# Logistic discharge of a capacitor through a Toepler spark

A capacitor $C$ is charged to a voltage $V_0$ and discharges across a gap of length $d$. If the spark resistance is $R=k_T d/q$ after a charge $q$ has passed, and the loop has no other impedance, the charge follows a logistic curve in time. The peak current and the time in which the voltage falls from 90 to 10 percent of $V_0$ are then

$$
i_p=\frac{C V_0^2}{4k_T d},\qquad t_f=2\ln 9\,\frac{k_T d}{V_0}.
$$

The capacitance sets the height of the current pulse and drops out of its duration. This page derives both results, finds the shape and energy of the pulse, and works out what a series resistance changes. It closes with a small and a large capacitor at the same voltage and gap.

## Premises and conventions

**P1. Lumped capacitor.** The charged object is a constant capacitance $C$ to ground, charged to $V_0>0$ and disconnected from its source. For negative polarity, read all voltages, charges and currents as magnitudes. The initial charge is $Q_0=CV_0$. We write $q(t)$ for the charge that has passed through the gap and count the discharge current $i=dq/dt$ as positive. Charge conservation leaves $Q_0-q$ on the capacitor, so its voltage is

$$
V=V_0-\frac{q}{C}. \tag{1}
$$

**P2. Toepler's law.** The gap has a fixed length $d$. The voltage across it is $Ri$, with no separate voltage drop at the electrodes, and

$$
R=\frac{k_T d}{q}. \tag{2}
$$

The Toepler constant $k_T$ is positive and has the unit V s/m. Its subscript is a label and does not denote a temperature. We take $k_T$ to be constant during the discharge and to have the same value for all the capacitors, voltages and gaps that we compare. Equation (2) says that the conductance of the channel grows in proportion to the charge it has carried.

**P3. No other impedance.** The loop consists of the capacitor and the spark. It has no series resistance, no inductance and no leakage path. Step 8 relaxes this premise.

**P4. Seed charge.** The ignition of the gap is taken as given. The clock starts, $t=0$, when a seed charge $q_s$ has already passed, and (2) holds from then on. We require $0<q_s<Q_0/10$, so that the voltage at $t=0$ is still above 90 percent of $V_0$.

## Step 1. The circuit equation

By P3, Kirchhoff's voltage law equates the capacitor voltage to the spark voltage, $V=Ri$. Solving for the current and inserting (1) and (2) gives

$$
\frac{dq}{dt}=\frac{V}{R}=\frac{q}{k_T d}\left(V_0-\frac{q}{C}\right). \tag{3}
$$

The right side is the product of a conductance that rises with $q$ and a voltage that falls with $q$. Taking $V_0$ out of the bracket and using $Q_0=CV_0$,

$$
\frac{dq}{dt}=\frac{V_0}{k_T d}\,q\left(1-\frac{q}{Q_0}\right).
$$

The prefactor is an inverse time. We therefore define the discharged fraction $x$ and the time constant $\tau$ by

$$
x=\frac{q}{Q_0},\qquad \tau=\frac{k_T d}{V_0}. \tag{4}
$$

Division by $Q_0$ yields the logistic equation

$$
\frac{dx}{dt}=\frac{x(1-x)}{\tau},\qquad x(0)=x_s=\frac{q_s}{Q_0}. \tag{5}
$$

The electrical quantities follow from $x$ through (1), (2) and $i=Q_0\,dx/dt$:

$$
V=V_0(1-x),\qquad R=\frac{\tau}{Cx},\qquad i=\frac{Q_0}{\tau}\,x(1-x). \tag{6}
$$

## Step 2. Why a seed is needed

Equation (5) has two constant solutions. One is $x=0$, a charged capacitor behind a gap of zero conductance. The other is $x=1$, an empty capacitor. The right side of (5) is a polynomial in $x$, so the uniqueness theorem for ordinary differential equations (Picard–Lindelöf) applies, and two different solutions cannot meet at a finite time.

A solution that starts at $x=0$ therefore stays there. Toepler's law cannot start a discharge by itself, which is why P4 is a separate premise. By the same theorem, a solution that starts at $0<x_s<1$ stays strictly between 0 and 1. In that interval $dx/dt>0$, so the voltage falls monotonically and passes no level twice. We may also divide by $x(1-x)$, as the next step requires.

## Step 3. Integration

Separate the variables in (5) and split the fraction:

$$
\frac{dt}{\tau}=\frac{dx}{x(1-x)}=\left(\frac1x+\frac1{1-x}\right)dx .
$$

Integrating from $(0,x_s)$ to $(t,x)$ gives

$$
\frac{t}{\tau}=\ln\frac{x}{1-x}-\ln\frac{x_s}{1-x_s}.
$$

We collect the constant into a time $t_p$, which is positive because $x_s<1/2$:

$$
t=t_p+\tau\ln\frac{x}{1-x},\qquad t_p=\tau\ln\frac{Q_0-q_s}{q_s}. \tag{7}
$$

Introduce the scaled time $z=(t-t_p)/\tau$. Then (7) reads $x/(1-x)=e^{z}$, and solving for $x$ gives

$$
x=\frac{1}{1+e^{-z}},\qquad V=\frac{V_0}{1+e^{z}}. \tag{8}
$$

For the current we need the product

$$
x(1-x)=\frac{1}{(1+e^{-z})(1+e^{z})}=\frac{1}{2+2\cosh z}=\frac{1}{4\cosh^2(z/2)} .
$$

With (6), the current pulse is

$$
i(t)=\frac{Q_0}{4\tau}\,\operatorname{sech}^2\!\left(\frac{t-t_p}{2\tau}\right). \tag{9}
$$

The seed enters (8) and (9) through $t_p$ and nowhere else. Changing it shifts the waveforms along the time axis and leaves their shape and height unchanged.

## Step 4. The peak current

Completing the square,

$$
x(1-x)=\frac14-\left(x-\frac12\right)^2 ,
$$

shows that the current in (6) is largest at $x=1/2$. The discharge passes this point, since it starts below it and tends to $x=1$. By (7) it does so at $t=t_p$, which is thus the time of the peak. The peak value is

$$
\boxed{\,i_p=\frac{Q_0}{4\tau}=\frac{CV_0^2}{4k_T d}\,} \tag{10}
$$

At this instant half the charge has passed, the voltage is $V_0/2$, and the spark resistance is $2k_Td/(CV_0)$. The ratio of this voltage to this resistance reproduces (10). The two factors of $V_0$ have separate origins: one is the driving voltage, and the other comes from the charge $CV_0/2$ that has built up the conductance.

## Step 5. The voltage fall time

We measure the voltage levels relative to the charging voltage $V_0$. The level $V=9V_0/10$ corresponds to $x=1/10$, where $x/(1-x)=1/9$. The level $V=V_0/10$ corresponds to $x=9/10$, where $x/(1-x)=9$. By P4 both are crossed after $t=0$, and (7) gives the crossing times

$$
t_{90}=t_p-\tau\ln 9,\qquad t_{10}=t_p+\tau\ln 9 .
$$

In the difference $t_f=t_{10}-t_{90}$ the time $t_p$ cancels, and the seed cancels with it:

$$
\boxed{\,t_f=2\ln 9\;\tau=2\ln 9\,\frac{k_T d}{V_0}\,} \tag{11}
$$

The numerical factor $2\ln 9$ is 4.394. Equations (10) and (11) hold under P1 to P4.

At a fixed gap, doubling $V_0$ halves the fall time and quadruples the peak current. In terms of the mean initial field $E_0=V_0/d$, the time constant is $\tau=k_T/E_0$, so discharges that start at the same field have the same fall time. Multiplying (10) by (11) removes the spark parameters:

$$
i_p\,t_f=\frac{\ln 9}{2}\,CV_0 . \tag{12}
$$

Within the model, the peak current and the fall time together determine the initial charge without a value for $k_T$ or $d$.

## Step 6. Why the capacitance drops out

The instantaneous rate of decay of the voltage is set by the product $RC$, because $dV/dt=-i/C=-V/(RC)$. When the voltage has fallen to a given value $V$, the charge passed is $q=C(V_0-V)$, and so

$$
RC=\frac{k_T d}{V_0-V}.
$$

A larger capacitor must pass proportionally more charge to reach that voltage. By (2), this charge lowers the resistance in the same proportion. The product $RC$ is therefore the same at each voltage level, and so is the time taken between any two levels.

The delay $t_p$ does depend on $C$. For two capacitors with initial charges $Q_a<Q_b$, the same $\tau$ and the same seed, (7) gives

$$
t_{p,b}-t_{p,a}=\tau\ln\frac{Q_b-q_s}{Q_a-q_s}. \tag{13}
$$

The larger capacitor peaks later because the seed is a smaller fraction of its charge.

## Step 7. Width, slope and energy of the pulse

**Width.** The pulse (9) is symmetric about $t_p$. It has half its peak value where $\cosh(z/2)=\sqrt2$, that is, at $z=\pm2\ln(1+\sqrt2)$. Its full width at half maximum is

$$
t_w=4\ln(1+\sqrt2)\,\tau , \tag{14}
$$

or 3.525 times $\tau$, again independent of $C$.

**Slope.** Differentiate the current in (6) with the chain rule and use (5):

$$
\frac{di}{dt}=\frac{Q_0}{\tau^2}\,x(1-x)(1-2x). \tag{15}
$$

With $y=1-2x$, the polynomial becomes $y(1-y^2)/4$. Its derivative vanishes at $y^2=1/3$, and its maximum for $-1<y<1$ lies at $y=1/\sqrt3$. The steepest rise of the current is therefore

$$
\left(\frac{di}{dt}\right)_{\max}=\frac{Q_0}{6\sqrt3\,\tau^2}=\frac{CV_0^3}{6\sqrt3\,(k_Td)^2}. \tag{16}
$$

**Energy.** Since $i\,dt=Q_0\,dx$, time integrals can be written as integrals over $x$. The energy delivered to the spark after $t=0$ is

$$
W=\int_0^\infty Vi\,dt=Q_0V_0\int_{x_s}^1(1-x)\,dx=\frac12CV_0^2\,(1-x_s)^2 . \tag{17}
$$

This equals the energy held by the capacitor at $t=0$, as energy conservation requires. The same substitution gives the integral of the squared current,

$$
J=\int_0^\infty i^2\,dt=\frac{Q_0^2}{\tau}\int_{x_s}^1x(1-x)\,dx=\frac{Q_0^2}{6\tau}\,(1-x_s)^2(1+2x_s). \tag{18}
$$

For $x_s\to0$ this tends to $C^2V_0^3/(6k_Td)$. In that limit the energy is proportional to $C$, while $J$ is proportional to $C^2$.

## Step 8. What P3 demands of the loop

**Series resistance.** Let the current also pass through a constant resistance $R_s$, such as a metal line, and let $V$ remain the capacitor voltage. Kirchhoff's law becomes $V=(R+R_s)i$. The expressions for $V$ and $R$ in (6) rest on P1 and P2 and still hold, so

$$
i=\frac{Q_0}{\tau}\,\frac{x(1-x)}{1+\rho x},\qquad \rho=\frac{R_sC}{\tau}. \tag{19}
$$

Separating variables with $i=Q_0\,dx/dt$ gives

$$
\frac{dt}{\tau}=\left(\frac1x+\frac{1+\rho}{1-x}\right)dx .
$$

Between $x=1/10$ and $x=9/10$, each of $1/x$ and $1/(1-x)$ integrates to $\ln 9$. Marking results for this loop with a prime, we find

$$
t_f'=(2+\rho)\,\tau\ln 9=t_f+R_sC\ln 9 . \tag{20}
$$

The derivative of (19) with respect to $x$ vanishes where $1-2x-\rho x^2=0$. The positive root is $x_p=1/(1+\sqrt{1+\rho})$. The same condition can be written $1-x_p=x_p(1+\rho x_p)$, which reduces the fraction in (19) to $x_p^2$. Provided $x_s<x_p$, the peak current is

$$
i_p'=\frac{Q_0}{\tau}\,x_p^2=\frac{4\,i_p}{\left(1+\sqrt{1+\rho}\right)^2}. \tag{21}
$$

Equations (20) and (21) return to (11) and (10) as $\rho\to0$. The fall time is lengthened by the fraction $\rho/2$, so its independence of $C$ requires $R_s\ll\tau/C$. By (6), $\tau/C$ is the value that the spark resistance approaches at the end of the discharge.

The heat deposited in the series resistance is

$$
H=R_s\int_0^\infty i^2\,dt=\frac{R_sQ_0^2}{\tau}\int_{x_s}^1\frac{x(1-x)}{1+\rho x}\,dx . \tag{22}
$$

The denominator lies between 1 and $1+\rho$. Comparison with (18) then gives $R_sJ/(1+\rho)<H<R_sJ$.

**Inductance.** A loop inductance $L$ would add a voltage $L\,di/dt$ to Kirchhoff's law. Evaluating this term on the logistic solution with (15), and dividing by $V=V_0(1-x)$, gives

$$
\frac{L\,di/dt}{V}=\frac{LC}{\tau^2}\,x(1-2x). \tag{23}
$$

For $0<x<1$ the magnitude of $x(1-2x)$ is below 1. Omitting the inductive voltage is therefore self-consistent throughout the discharge when $L\ll\tau^2/C$. At the same $\tau$, both scales, $\tau/C$ and $\tau^2/C$, shrink as $C$ grows, so the limits on series resistance and inductance are stricter for a large capacitor than for a small one.

## Numerical illustration: a small and a large capacitor

Two charged objects discharge in separate events, each from 2000 V across a gap of 0.3 mm. The small one is a model chip package with an assumed capacitance of 2 pF. The large one is a model handling fixture with an assumed capacitance of 100 pF. For both we assume a Toepler constant of 0.005 V s/m and a seed charge of 10 pC, which satisfies P4. All values below belong to this model.

Equation (4) gives a common time constant of 0.750 ns. Under P1 to P4 the two discharges compare as follows.

| Quantity | Source | Small capacitor | Large capacitor |
|---|---|---|---|
| Initial charge $Q_0$ (nC) | P1 | 4 | 200 |
| Peak current $i_p$ (A) | (10) | 1.33 | 66.7 |
| Fall time $t_f$ (ns) | (11) | 3.30 | 3.30 |
| Pulse width $t_w$ (ns) | (14) | 2.64 | 2.64 |
| Time of the peak $t_p$ (ns) | (7) | 4.49 | 7.43 |
| Steepest current rise (A/ns) | (16) | 0.684 | 34.2 |
| Spark energy $W$ (µJ) | (17) | 3.98 | 200 |
| Resistance scale $\tau/C$ (Ω) | (19) | 375 | 7.50 |
| Inductance scale $\tau^2/C$ (nH) | (23) | 281 | 5.62 |

The large capacitor drives 50 times the peak current of the small one, in a pulse of the same width. The two voltage curves have the same shape and are displaced by 2.94 ns, as given by (13).

Step 3 gave the current pulse (9), which is plotted here for the 2 pF and 100 pF capacitors with the same $\tau$ of 0.750 ns and the same seed of 10 pC. Both currents start along nearly the same exponential, and each turns over when half of its own initial charge has passed, at 1.33 A and 66.7 A respectively. On the logarithmic axis the larger capacitance moves the pulse upward and to a later time without changing its shape.

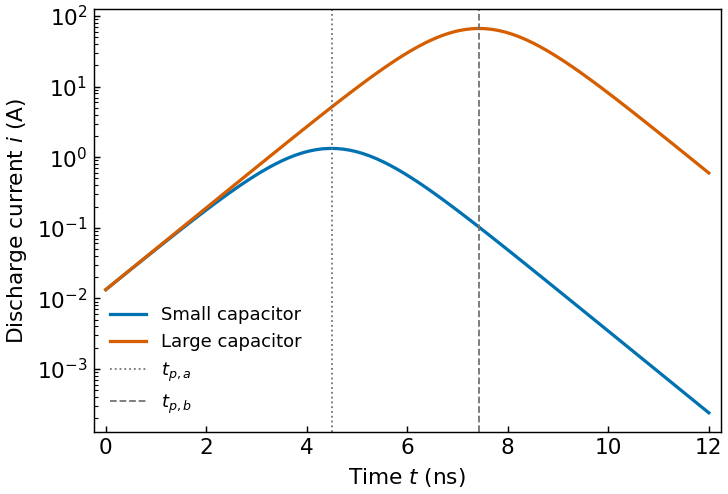

Now route each discharge through a model metal line with an assumed constant resistance of 2 Ω. For the small capacitor $\rho$ is 0.00533, and (20) and (21) give a fall time of 3.30 ns and a peak current of 1.33 A. For the large capacitor $\rho$ is 0.267, and they give 3.74 ns and 59.0 A. The same line thus lengthens the fall by 0.267 percent in the first case and by 13.3 percent in the second.

By (22), the line receives 7.09 nJ of heat from the small capacitor and 15.7 µJ from the large one. At the same voltage and gap, a capacitor that stores 50 times the energy deposits 2220 times the heat in the line.